The stretch of an NaCl bond, treated as a harmonic oscillator at 1000 K with a Hartree–Fock force constant, has levels $n$ with wavefunctions $\phi_n$ and thermal weights $p_n$. Its density matrix is $\rho(x,x')=\sum_n p_n\phi_n(x)\phi_n(x')$. The white curve is the diagonal, $x'=x$; the coloured curves also hold something off the diagonal.

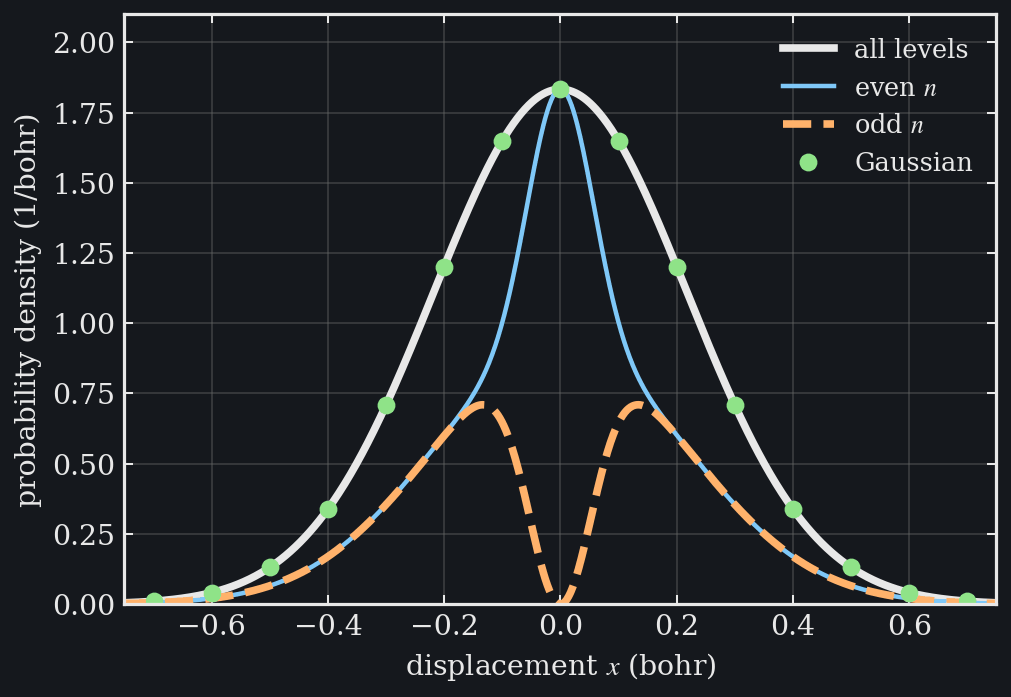

1. The white curve runs through the green points. The sum is Gaussian, though neither coloured part is.

2. At $x=0$ the orange curve touches zero, because every odd wavefunction has a node there. The even levels carry the whole density.

3. Farther out, blue and orange merge, each at half the white height. The gap between them is confined to the centre.

4. That gap is a matrix element. Since $\phi_n(-x)=(-1)^n\phi_n(x)$, even minus odd equals $\rho(x,-x)$, which links two points a distance $d=2x$ apart.

5. The gap measures coherence. It falls as $e^{-d^2/2\xi^2}$, where $\xi$ is the coherence length. Read blue minus orange at $x=0.1$ bohr: it is about a fifth of the gap at the centre. With $d=0.2$ bohr, $\xi\approx0.2/\sqrt{2\ln5}\approx0.11$ bohr.

The real bond is anharmonic and leans towards longer lengths, so this exact even–odd split belongs to the model.